DRIFT VELOCITY FROM THE RESISTANCE SLOPE OF A LINED WIRE

Lecturer: Take a straight metal line in a conducting liner, held at constant temperature. A void starts at the near terminal and spans the whole metal cross-section, so the current there runs through the liner alone. The void has length x, and its one moving edge travels toward the far terminal at v = dx/dt, counted positive when the void grows. The claim is

v = (dR/dt) / (r_lin − r_par)

with these resistances per unit length:

r_lin = ρ_lin/A_lin (liner alone)
r_met = ρ_met/A_met (metal alone)
r_par = 1/(1/r_lin + 1/r_met) (metal and liner in parallel)

Here ρ is resistivity and A is cross-sectional area.

Student: Why r_par? The void removes metal, so why not subtract r_met?

Lecturer: Because an intact slice contains liner as well as metal. Test it with r_lin = r_met = r. The intact slice has r/2 per unit length and the voided slice has r, so the resistance rises by r/2 per unit length of void. Subtracting r_met would give zero.

Student: Fine. Derive it properly, then.

ROUTE A: COUNTING SLICES

Lecturer: Let the line have length L. Suppose metal and liner share one potential at every intact cross-section. An intact slice of length ds is then two resistors in parallel, with conductances ds⁻¹/r_met and ds⁻¹/r_lin. Its resistance is r_par ds. A voided slice has resistance r_lin ds.

The same current passes through all slices in turn, so they add in series:

R(x) = R₀ + r_lin x + r_par (L − x)

R₀ collects the fixed resistances of the terminals. Differentiate in time, with R₀, L, r_lin and r_par constant:

dR/dt = (r_lin − r_par) v

Division gives the claim. The bracket also simplifies. Since r_par = r_lin r_met/(r_lin + r_met),

D = r_lin − r_par = r_lin²/(r_lin + r_met)

and therefore

v = (dR/dt) (r_lin + r_met)/r_lin².

Student: I object to the shared potential. At the void edge all the current is in the liner. It can't be spread over both conductors one slice later.

Lecturer: Then drop that premise and solve for how the current crosses over.

ROUTE B: SOLVING FOR THE CURRENT TRANSFER

Lecturer: Let s run from the void edge, s = 0, to the far terminal, s = d = L − x. The total current I is counted positive along s. The metal carries i(s) and the liner carries I − i(s). Each conductor has a potential that is uniform over its own cross-section:

dV_met/ds = −r_met i
dV_lin/ds = −r_lin (I − i)

The interface between them has conductance g per unit length of line, so current enters the metal at the rate

di/ds = g (V_lin − V_met).

Differentiate this once more and insert the two potential gradients:

d²i/ds² = g [(r_lin + r_met) i − r_lin I]

Define a transfer length λ and a fraction f:

λ = 1/√(g (r_lin + r_met))
f = r_lin/(r_lin + r_met)

The equation becomes d²i/ds² = (i − f I)/λ².

Student: And the boundary conditions?

Lecturer: There are two. No current enters the metal through its face on the void, so i(0) = 0. The far terminal joins metal and liner at one potential, so di/ds = 0 at s = d. The general solution is

i = f I + a cosh((d − s)/λ) + b sinh((d − s)/λ).

The condition at s = d gives b = 0. The condition at s = 0 gives a = −f I/cosh(d/λ). Hence

i(s) = f I [1 − cosh((d − s)/λ)/cosh(d/λ)].

Now follow the liner from the void edge to the far terminal. The voltage drop divided by I is the resistance of the intact part:

R_int = (1/I) ∫₀ᵈ r_lin (I − i) ds
= r_lin d − r_lin f [d − λ tanh(d/λ)]

Here r_lin f = r_lin²/(r_lin + r_met) = D, and r_lin − D = r_lin r_met/(r_lin + r_met) = r_par. So

R_int = r_par d + D λ tanh(d/λ).

Student: So r_par came out of the differential equation. You never put it in.

Lecturer: Yes. The second term is the extra resistance of the crossover. Add the voided part, whose liner is fed by the near terminal:

R(x) = R₀ + r_lin x + r_par (L − x) + D λ tanh((L − x)/λ)

Differentiate with respect to x:

dR/dx = r_lin − r_par − D/cosh²(d/λ)
= D [1 − 1/cosh²(d/λ)]
= D tanh²(d/λ)

With dR/dt = (dR/dx) v this gives

v = (dR/dt)/[D tanh²(d/λ)].

As d/λ grows without bound, tanh² tends to 1, and the result is again v = (dR/dt)/(r_lin − r_par).

Student: So the crossover adds resistance but drops out of the slope?

Lecturer: In that limit, yes. The crossover zone travels with the edge, and its resistance tends to the constant D λ. A constant has no slope.

NUMBERS FOR A MODEL LINE

Student: Put numbers in. I have copper in a tantalum liner in mind.

Lecturer: I'll use a model line of that layout at 300 °C. Its resistivities are assumed, so the results belong to the model. The trench is 100 nm wide and 200 nm high, with a liner 10 nm thick on the bottom and both sides and an insulating cap on top.

Metal area: A_met = (w − 2t)(h − t) = 15200 nm²
Liner area: A_lin = w h − A_met = 4800 nm²
Assumed metal resistivity: 40 Ω nm
Assumed liner resistivity: 2500 Ω nm

Here w, h and t are the trench width, trench height and liner thickness. The resistances per unit length follow:

r_met = 0.00263 Ω/nm
r_lin = 0.521 Ω/nm
D = 0.518 Ω/nm

Let the measured slope be dR/dt = 0.005 Ω/s. Then

v = 0.00965 nm/s.

Student: How do I check that without repeating the same division?

Lecturer: Go forward in time. In 1000 s the edge advances 9.65 nm. Over that length, r_par is replaced by r_lin, and the resistance rises by 5 Ω. The measured slope times the same time gives 5 Ω.

Student: And my crossover zone? Is the line long enough to ignore it?

Lecturer: Assume an interface resistance of ρ_c = 10⁻⁸ Ω cm² for unit area. The metal touches the liner along a perimeter P = (w − 2t) + 2(h − t) = 460 nm, so g = P/ρ_c and λ = 64.4 nm. Using D in place of D tanh²(d/λ) overstates the slope per unit void length by D/cosh²(d/λ). That is 1 % of D when cosh²(d/λ) = 1/(1 %), which means d = 193 nm. With 5000 nm of metal still intact, the model line is beyond that length, and the difference is smaller still.

Replacing D tanh²(d/λ) by D is the step plotted here, with both slopes drawn against the intact length d for the model line, at fixed D = 0.518 Ω/nm and λ = 64.4 nm. The full slope starts at zero, where no metal is left intact, and climbs toward the constant D. At the marked length of 193 nm the two are already hard to tell apart.

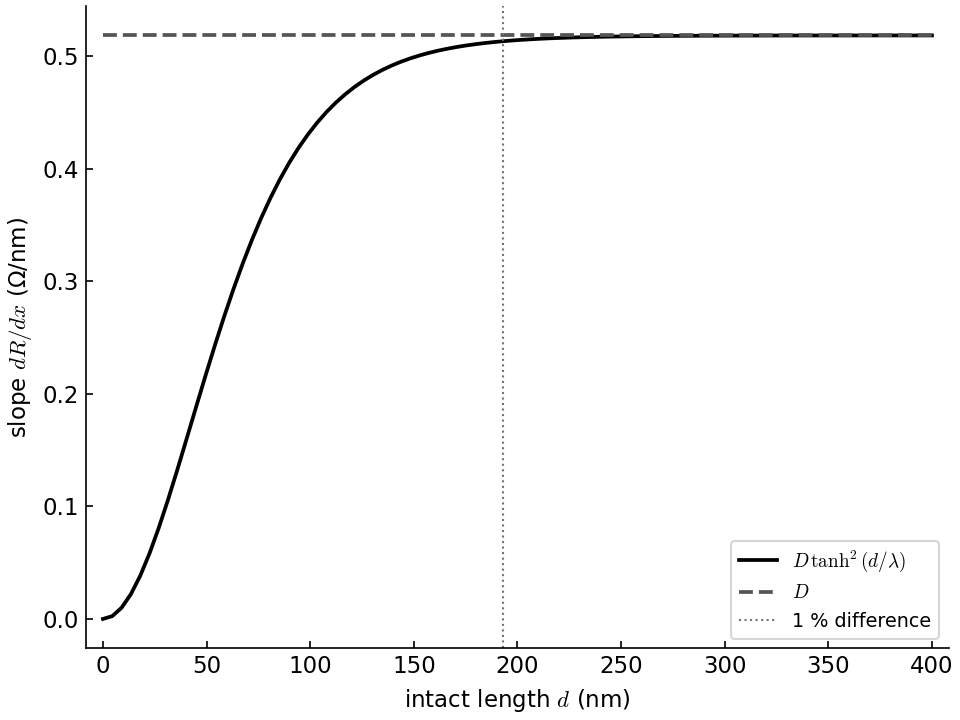

FROM EDGE VELOCITY TO DRIFT VELOCITY

Student: You have the speed of an edge. I asked for the drift velocity of atoms.

Lecturer: Count atoms. Let the metal hold n atoms per unit volume, with n constant in time near the edge. In time dt the edge uncovers a volume A_met v dt, which held n A_met v dt atoms. If they all leave through the metal ahead, with flux J, then

n A_met v dt = J A_met dt.

The mean drift velocity v_d is defined by J = n v_d, so v = v_d just ahead of the edge.

Student: What if atoms also creep back along the liner inside the void?

Lecturer: Then the balance has another term. Let J_b be the flux arriving at the edge from the void side, per unit metal area and positive toward the far terminal. The balance becomes n v = J − J_b, so v = v_d − J_b/n. The resistance slope still gives v, but v equals v_d only if J_b = 0.

WHAT EACH ROUTE ASSUMES

Student: Then list the premises, so I know what I'm signing.

Lecturer: Both routes share these:

• The temperature and the resistivities are constant in time and uniform along the line.
• The cross-sections of metal and liner are uniform and do not change, apart from the void's growth.
• The void spans the metal, carries no current itself, and has one moving edge.
• The liner stays continuous, and the terminal resistances stay fixed.
• The current is steady on the time scale of the void's growth, and the conductors obey Ohm's law.

Route A adds one premise: metal and liner share the same potential at every intact cross-section.

Route B replaces that premise with four others:

• Each conductor has a uniform potential over its own cross-section.
• The interface conductance g is constant and uniform.
• The far terminal joins metal and liner at one potential.
• The intact length d is much greater than λ, which turns tanh²(d/λ) into 1.

Student: And if I can't grant the last one?

Lecturer: Keep the factor: v = (dR/dt)/[(r_lin − r_par) tanh²(d/λ)].